\section{Energy factors of dislocation lines normal to an elastic mirror plane}

A straight dislocation with Burgers vector of length $b$ stores, between the radii $r_0$ and $R$ around its line, the elastic energy per length
\begin{equation}
\frac{W}{L}=\frac{K b^2}{4\pi}\,\ln\frac{R}{r_0}. \label{eq:W}
\end{equation}
This page derives the energy factor $K$ for a screw dislocation normal to a mirror plane of the stiffness tensor, and for an edge dislocation in orthotropic axes with its Burgers vector along one of them. The edge result is then applied to a line along the $c$ axis of a wurtzite crystal.

\subsection{Premises and conventions}

\begin{itemize}
\item The medium is infinite and homogeneous, strains are small, and stress depends linearly on strain alone. Piezoelectric coupling is thereby left out.
\item The elastic energy density is positive for every nonzero strain.
\item The line runs along $x_3$, and the displacements $u_i$ depend on $x_1$ and $x_2$ alone. Hence $\varepsilon_{33}=0$.
\item The displacement gradients scale as $1/r$ with the distance $r$ from the line. No body force acts on the medium, and no net force acts on the line.
\item The Burgers vector is $b_i=\oint du_i$, taken counterclockwise in the $(x_1,x_2)$ plane.
\end{itemize}

Lower-case $c_{IJ}$ are stiffnesses in these dislocation axes; capital $C_{IJ}$ are those in the standard crystal axes. The Voigt indices are $4=23$, $5=13$, $6=12$, with shear strains $\gamma_{ij}=2\varepsilon_{ij}$. Repeated Latin subscripts are summed, and $\partial_j$ means $\partial/\partial x_j$.

\subsection{The mirror plane separates screw from edge}

The reflection $x_3\to-x_3$ multiplies a stiffness component by $-1$ for each index 3 among its four tensor indices. If the reflection leaves the tensor unchanged, components with an odd number of such indices vanish:
\begin{equation}
c_{14}=c_{15}=c_{24}=c_{25}=c_{34}=c_{35}=c_{46}=c_{56}=0 .
\end{equation}
The stresses $\sigma_{13},\sigma_{23}$ then depend on $u_3$ alone, while $\sigma_{11},\sigma_{22},\sigma_{12}$ depend on $u_1,u_2$ alone. The screw part ($b_3$) and the edge part ($b_1,b_2$) are therefore two separate problems.

\subsection{Energy as work on a cut}

First we fix the form of the displacement. Since the gradients scale as $1/r$, the quantity $r\,\partial u_i/\partial r$ is a function $h_i(\theta)$ of the polar angle. Integration gives $u_i=h_i(\theta)\ln r+f_i(\theta)$. The derivative $\partial u_i/\partial\theta$ must also be independent of $r$, which requires $h_i'=0$. Hence
\begin{equation}
u_i=a_i\ln r+f_i(\theta),\qquad a_i\ \text{constant}. \label{eq:uform}
\end{equation}

Now cut the annulus $r_0<r<R$ along the positive $x_1$ axis, so that $0<\theta<2\pi$ and $u_i$ is single-valued. With equilibrium, $\partial_j\sigma_{ij}=0$, the divergence theorem gives
\begin{equation}
\frac{W}{L}=\frac12\int\sigma_{ij}\,\partial_j u_i\,dA=\frac12\oint\sigma_{ij}n_ju_i\,ds ,
\end{equation}
where $n_j$ is the outward normal. The boundary has two circles and two cut faces.

\textbf{Circles.} Let $\tau_i(\theta)=r\,\sigma_{ij}\hat r_j$, which is independent of $r$. The outward normal is $\hat r$ at $R$ and $-\hat r$ at $r_0$. With \eqref{eq:uform}, the terms in $f_i$ cancel and the circles contribute
\begin{equation}
\frac12\,a_i\ln\frac{R}{r_0}\int_0^{2\pi}\tau_i\,d\theta=0 ,
\end{equation}
because the integral is the net force per length, which is zero by premise.

\textbf{Cut faces.} The face at $\theta=0$ has outward normal $-x_2$, and the face at $\theta=2\pi$ has $+x_2$. The tractions are continuous across the cut, and the displacement differs by $u_i(2\pi)-u_i(0)=b_i$. Therefore
\begin{equation}
\frac{W}{L}=\frac12\int_{r_0}^{R}b_i\,\sigma_{i2}(x_1,0)\,dx_1 . \label{eq:cut}
\end{equation}
If $b_i\sigma_{i2}(x_1,0)=Kb^2/(2\pi x_1)$, integration yields \eqref{eq:W}. The task is thus to find the traction on the cut.

\textbf{Uniqueness.} Suppose that two fields satisfy all premises with the same $b_i$. Their difference satisfies them with $b_i=0$, so its energy in the annulus is zero by \eqref{eq:cut}. Positive energy density then makes its strain zero. Any field that we construct with the required properties is therefore the dislocation field.

\subsection{Screw dislocation}

For $u_3(x_1,x_2)$ the stresses are
\begin{equation}
\sigma_{13}=c_{55}\partial_1u_3+c_{45}\partial_2u_3,\qquad
\sigma_{23}=c_{45}\partial_1u_3+c_{44}\partial_2u_3 .
\end{equation}
Insert a function of $z=x_1+px_2$ into $\partial_1\sigma_{13}+\partial_2\sigma_{23}=0$. This gives
\begin{equation}
c_{55}+2c_{45}p+c_{44}p^2=0,\qquad
p=\frac{-c_{45}+i\kappa}{c_{44}},\qquad
\kappa=\sqrt{c_{44}c_{55}-c_{45}^2}. \label{eq:ps}
\end{equation}
Positive energy density makes $c_{44}>0$ and $\kappa^2>0$, and we have taken the root with positive imaginary part. One counterclockwise turn then raises the argument of $z$ by $2\pi$, so
\begin{equation}
u_3=\frac{b}{2\pi}\,\mathrm{Im}\ln z
\end{equation}
has Burgers vector $b$ along $x_3$.

From \eqref{eq:ps}, $c_{45}+c_{44}p=i\kappa$ and $c_{55}+c_{45}p=-p(c_{45}+c_{44}p)=-i\kappa p$. The stresses become
\begin{equation}
\sigma_{23}=\partial_1\varphi,\qquad \sigma_{13}=-\partial_2\varphi,\qquad
\varphi=\frac{b\kappa}{2\pi}\ln|z| .
\end{equation}
On a counterclockwise loop $n_1ds=dx_2$ and $n_2ds=-dx_1$, so the net force is $-\oint d\varphi$. It vanishes because $\varphi$ is single-valued. On the cut $\sigma_{23}=b\kappa/(2\pi x_1)$, and \eqref{eq:cut} gives
\begin{equation}
\boxed{K_{\rm screw}=\sqrt{c_{44}c_{55}-c_{45}^2}} \label{eq:Ks}
\end{equation}

\textbf{Cubic crystal, line along $[110]$.} Take $x_1\parallel[001]$, $x_2\parallel[1\bar10]$ and $x_3\parallel[110]$. The plane $(110)$ is a mirror plane of the cubic stiffness tensor. A shear $\gamma_{23}$ in the dislocation axes is, in the cube axes, the strain $\varepsilon_{11}=-\varepsilon_{22}=\gamma_{23}/2$. A shear $\gamma_{13}$ becomes two cube-axis shears, $\gamma_{13}/\sqrt2$ each, in the $23$ and $13$ components. Twice the energy density is therefore
\begin{equation}
2w=\tfrac12(C_{11}-C_{12})\,\gamma_{23}^2+C_{44}\,\gamma_{13}^2 .
\end{equation}
We read off $c_{44}=(C_{11}-C_{12})/2$, $c_{55}=C_{44}$ and $c_{45}=0$, so that
\begin{equation}
K_{\rm screw}^{\langle110\rangle}=\sqrt{C_{44}(C_{11}-C_{12})/2}.
\end{equation}

\subsection{Edge dislocation in orthotropic axes}

Let the planes normal to $x_1$ and $x_2$ also be elastic mirror planes, so that $c_{16}=c_{26}=0$, and let $\mathbf b$ point along $x_1$. Define
\begin{equation}
\bar c=\sqrt{c_{11}c_{22}},\qquad \Delta=c_{11}c_{22}-c_{12}^2=\bar c^2-c_{12}^2 .
\end{equation}
Positive energy density gives $c_{11},c_{22},c_{66}>0$ and $\Delta>0$, hence $\bar c>|c_{12}|$. With $\varepsilon_{33}=0$, Hooke's law inverts to
\begin{equation}
\varepsilon_{11}=\frac{c_{22}\sigma_{11}-c_{12}\sigma_{22}}{\Delta},\quad
\varepsilon_{22}=\frac{c_{11}\sigma_{22}-c_{12}\sigma_{11}}{\Delta},\quad
\gamma_{12}=\frac{\sigma_{12}}{c_{66}} . \label{eq:hooke}
\end{equation}

\subsubsection{Elementary solutions}

The equations are linear with real coefficients, so we may solve them with complex functions and take the real part at the end. With $z=x_1+px_2$ and a constant $d$, the stresses
\begin{equation}
\sigma_{11}=\frac{p^2d}{z},\qquad \sigma_{12}=-\frac{pd}{z},\qquad \sigma_{22}=\frac{d}{z} \label{eq:elem}
\end{equation}
satisfy both equilibrium equations, because $\partial_2$ acts on a function of $z$ as $p\,\partial_1$. Integrating $\partial_1u_1=\varepsilon_{11}$ and $\partial_2u_2=\varepsilon_{22}$ with \eqref{eq:hooke} gives
\begin{equation}
u_1=\frac{c_{22}p^2-c_{12}}{\Delta}\,d\ln z,\qquad
u_2=\frac{c_{11}-c_{12}p^2}{p\,\Delta}\,d\ln z . \label{eq:u}
\end{equation}
The shear equation $\partial_2u_1+\partial_1u_2=\sigma_{12}/c_{66}$ remains. After multiplication by $p\,\Delta c_{66}z/d$ it reads
\begin{equation}
c_{22}c_{66}\,p^4+(\Delta-2c_{12}c_{66})\,p^2+c_{11}c_{66}=0 . \label{eq:quartic}
\end{equation}

This quartic factorises as
\begin{equation}
c_{22}c_{66}\,(p^2-isp-m)(p^2+isp-m)=0 . \label{eq:fac}
\end{equation}
Expanding the product of brackets gives $p^4+(s^2-2m)p^2+m^2$. Comparison with \eqref{eq:quartic} fixes $m=\sqrt{c_{11}/c_{22}}=\bar c/c_{22}$ and
\begin{equation}
s^2=\frac{\Delta-2c_{12}c_{66}+2\bar c\,c_{66}}{c_{22}c_{66}}
=\frac{(\bar c-c_{12})(\bar c+c_{12}+2c_{66})}{c_{22}c_{66}} . \label{eq:s}
\end{equation}
Every bracket is positive, so we may take $s>0$. The first factor in \eqref{eq:fac} has the roots
\begin{equation}
p_{1,2}=\tfrac12\left(is\pm\sqrt{4m-s^2}\right),\qquad p_1+p_2=is,\qquad p_1p_2=-m .
\end{equation}
Both have positive imaginary part: if $4m<s^2$, the square root is imaginary with modulus below $s$; otherwise it is real.

\subsubsection{Superposition}

Assume first that $p_1\ne p_2$, and write $z_\alpha=x_1+p_\alpha x_2$ for $\alpha=1,2$. Add the two elementary solutions with
\begin{equation}
d_1=-\frac{g}{p_1-p_2},\qquad d_2=\frac{g}{p_1-p_2},\qquad g\ \text{real}. \label{eq:d}
\end{equation}
The sums needed below are
\begin{equation}
\sum_\alpha d_\alpha=0,\quad \sum_\alpha p_\alpha d_\alpha=-g,\quad
\sum_\alpha p_\alpha^2d_\alpha=-isg,\quad \sum_\alpha\frac{d_\alpha}{p_\alpha}=-\frac gm . \label{eq:sums}
\end{equation}
Over the common denominator $z_1z_2=x_1^2-mx_2^2+isx_1x_2$, the factor $p_1-p_2$ cancels from the stresses. Their real parts are
\begin{align}
\sigma_{12}&=g\,\frac{x_1(x_1^2-mx_2^2)}{Q},\qquad
\sigma_{22}=g\,\frac{x_2(x_1^2-mx_2^2)}{Q},\nonumber\\
\sigma_{11}&=-g\,\frac{x_2\left[(s^2-m)x_1^2+m^2x_2^2\right]}{Q}, \label{eq:field}\\
Q&=(x_1^2-mx_2^2)^2+s^2x_1^2x_2^2 .\nonumber
\end{align}

\textbf{No net force.} The stresses follow from $\sigma_{i1}=-\partial_2\varphi_i$ and $\sigma_{i2}=\partial_1\varphi_i$ with
\begin{equation}
\varphi_1=-\mathrm{Re}\sum_\alpha p_\alpha d_\alpha\ln z_\alpha,\qquad
\varphi_2=\mathrm{Re}\sum_\alpha d_\alpha\ln z_\alpha .
\end{equation}
Each $\ln z_\alpha$ gains $2\pi i$ per counterclockwise turn. The sums $\sum_\alpha d_\alpha=0$ and $\sum_\alpha p_\alpha d_\alpha=-g$ are real, so the real parts return to their starting values. As in the screw case, the net force is then zero.

\textbf{Burgers vector.} By \eqref{eq:u} and \eqref{eq:sums}, one turn changes the displacements by
\begin{align}
b_1&=\mathrm{Re}\left[\frac{2\pi i}{\Delta}\sum_\alpha d_\alpha(c_{22}p_\alpha^2-c_{12})\right]
=\frac{2\pi g\,c_{22}\,s}{\Delta}, \label{eq:b1}\\
b_2&=\mathrm{Re}\left[\frac{2\pi i}{\Delta}\left(-\frac{c_{11}g}{m}+c_{12}g\right)\right]=0 .
\end{align}
The second bracket is purely imaginary, so $\mathbf b$ lies along $x_1$ as required.

\subsubsection{Equal roots}

The basal plane of a hexagonal crystal will give $p_1=p_2$, so this case needs its own argument. Hold $c_{11},c_{22},c_{12}$ fixed and vary $c_{66}$. Then $m$ is fixed, while
\begin{equation}
s^2=\frac{\bar c-c_{12}}{c_{22}}\left(\frac{\bar c+c_{12}}{c_{66}}+2\right)
\end{equation}
falls strictly as $c_{66}$ grows. A stiffness with equal roots ($s^2=4m$) is therefore a limit of stiffnesses with distinct roots.

Each stress and displacement gradient is the real part of a sum $\sum_\alpha d_\alpha F(p_\alpha)$, where $F(p)$ is a smooth function of $p$ near the roots, divided by $x_1+px_2$. By \eqref{eq:d},
\begin{equation}
\sum_\alpha d_\alpha F(p_\alpha)=-g\,\frac{F(p_1)-F(p_2)}{p_1-p_2}\;\longrightarrow\;-g\,F'(p_1) .
\end{equation}
On the annulus this limit is uniform, together with the derivatives in $x_1$ and $x_2$, since $x_1+px_2$ stays away from zero there. The field equations, the zero net force and the loop integral \eqref{eq:b1} consequently carry over to equal roots.

\subsubsection{The energy factor}

On the cut, \eqref{eq:field} gives $\sigma_{22}=0$ and $\sigma_{12}=g/x_1$. By \eqref{eq:cut}, $K=2\pi g/b$, and \eqref{eq:b1} turns this into
\begin{equation}
K_{\rm edge}=\frac{\bar c^2-c_{12}^2}{c_{22}\,s} .
\end{equation}
Inserting $s$ from \eqref{eq:s} and cancelling one factor $\sqrt{\bar c-c_{12}}$ yields
\begin{equation}
\boxed{K_{\rm edge}=(\bar c+c_{12})\sqrt{\frac{c_{66}(\bar c-c_{12})}{c_{22}(\bar c+c_{12}+2c_{66})}}} \label{eq:Ke}
\end{equation}

\textbf{Isotropic limit.} With Lam\'e constants $\lambda,\mu$, set $c_{11}=c_{22}=\lambda+2\mu$, $c_{12}=\lambda$ and $c_{66}=\mu$. Then \eqref{eq:Ke} becomes $2\mu(\lambda+\mu)/(\lambda+2\mu)=\mu/(1-\nu)$, where $\nu=\lambda/[2(\lambda+\mu)]$ is Poisson's ratio.

\textbf{Mixed line.} For $\mathbf b=(b_1,0,b_3)$ the two fields add. On the cut, the edge field has no $\sigma_{23}$ and the screw field has no $\sigma_{12}$, so \eqref{eq:cut} has no cross term. The combination $Kb^2$ in \eqref{eq:W} becomes $K_{\rm edge}b_1^2+K_{\rm screw}b_3^2$.

\subsection{Hexagonal crystal with the line along $c$}

Wurtzite has the point group $C_{6\mathrm{v}}$, which contains no mirror plane normal to $c$. The derivation, however, uses the symmetry of the stiffness tensor. This tensor has even rank and is unchanged by inversion. The sixfold axis contains a twofold rotation about $c$, and that rotation followed by inversion is the reflection $x_3\to-x_3$. The basal plane is thus an elastic mirror plane.

By Hermann's theorem, a tensor of rank four with a sixfold axis is isotropic about that axis. Any two perpendicular directions in the basal plane therefore serve as orthotropic axes, with $c_{11}=c_{22}=C_{11}$ and $c_{12}=C_{12}$. A shear $\gamma_{12}$ is, in axes turned by $\pi/4$, the strain $\varepsilon_{11}=-\varepsilon_{22}=\gamma_{12}/2$. Equating the two energy densities gives $c_{66}=(C_{11}-C_{12})/2$.

Hence $\bar c=C_{11}$ and $\bar c+c_{12}+2c_{66}=2C_{11}$. Equation \eqref{eq:s} gives $s^2=4$ with $m=1$, which is the case of equal roots. The energy factor reduces to
\begin{equation}
K_{\rm edge}=\frac{C_{11}^2-C_{12}^2}{2C_{11}}
=\frac{C_{11}}2\left[1-\left(\frac{C_{12}}{C_{11}}\right)^2\right] \label{eq:hex}
\end{equation}
for every direction of $\mathbf b$ in the basal plane. It follows that $K_{\rm edge}\le C_{11}/2$, whatever the value of $C_{12}$.

\subsection{Illustration: $a$-type edge dislocation along $c$ in GaN}

The Burgers vector is a basal lattice vector of length $a$, perpendicular to the line, so \eqref{eq:hex} applies. The compiled stiffness of wurtzite GaN is $C_{11}=390$ GPa (Oses 2018). Under the premises above, this value alone bounds the energy factor of GaN by $C_{11}/2=195$ GPa.

The plot below shows $K_{\rm edge}$ from \eqref{eq:hex} against $C_{12}$, with $C_{11}$ held at 390 GPa. The curve touches the bound $C_{11}/2$ only at $C_{12}=0$ and falls away from it equally for either sign of $C_{12}$.

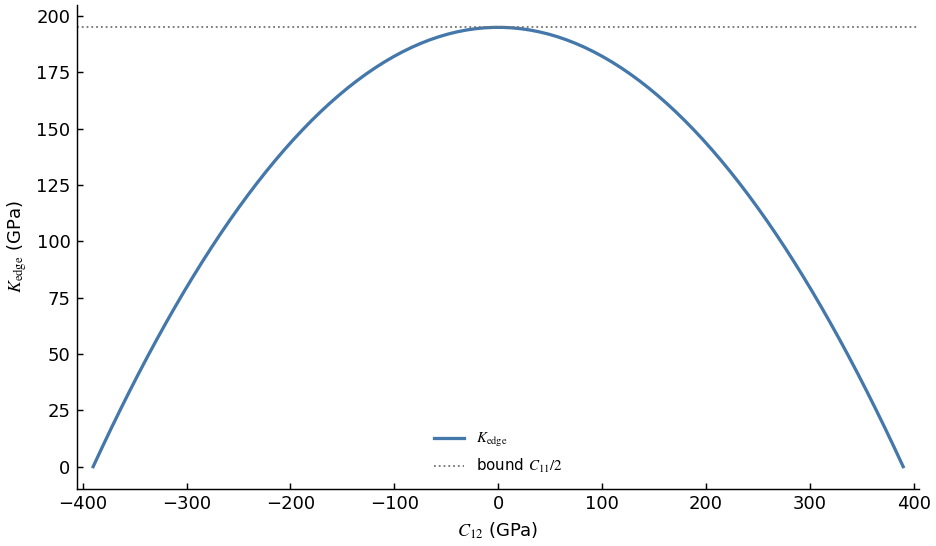

To obtain an energy we complete the data to a model crystal with the assumed values $C_{12}=140$ GPa and $b=a=0.32$ nm. We also assume an outer radius $R=500$ nm and an inner radius $r_0=b$. Equation \eqref{eq:hex} then gives
\begin{equation}
K_{\rm edge}=170\ \mathrm{GPa},
\end{equation}
which lies below the bound by the fraction $(C_{12}/C_{11})^2=0.129$. The prefactor in \eqref{eq:W} is
\begin{equation}
\frac{K_{\rm edge}b^2}{4\pi}=8.64\ \mathrm{eV/nm},
\end{equation}
and the logarithm is $\ln(R/r_0)=7.35$. The elastic energy of the model dislocation between $r_0$ and $R$ is
\begin{equation}
\frac WL=63.5\ \mathrm{eV/nm}.
\end{equation}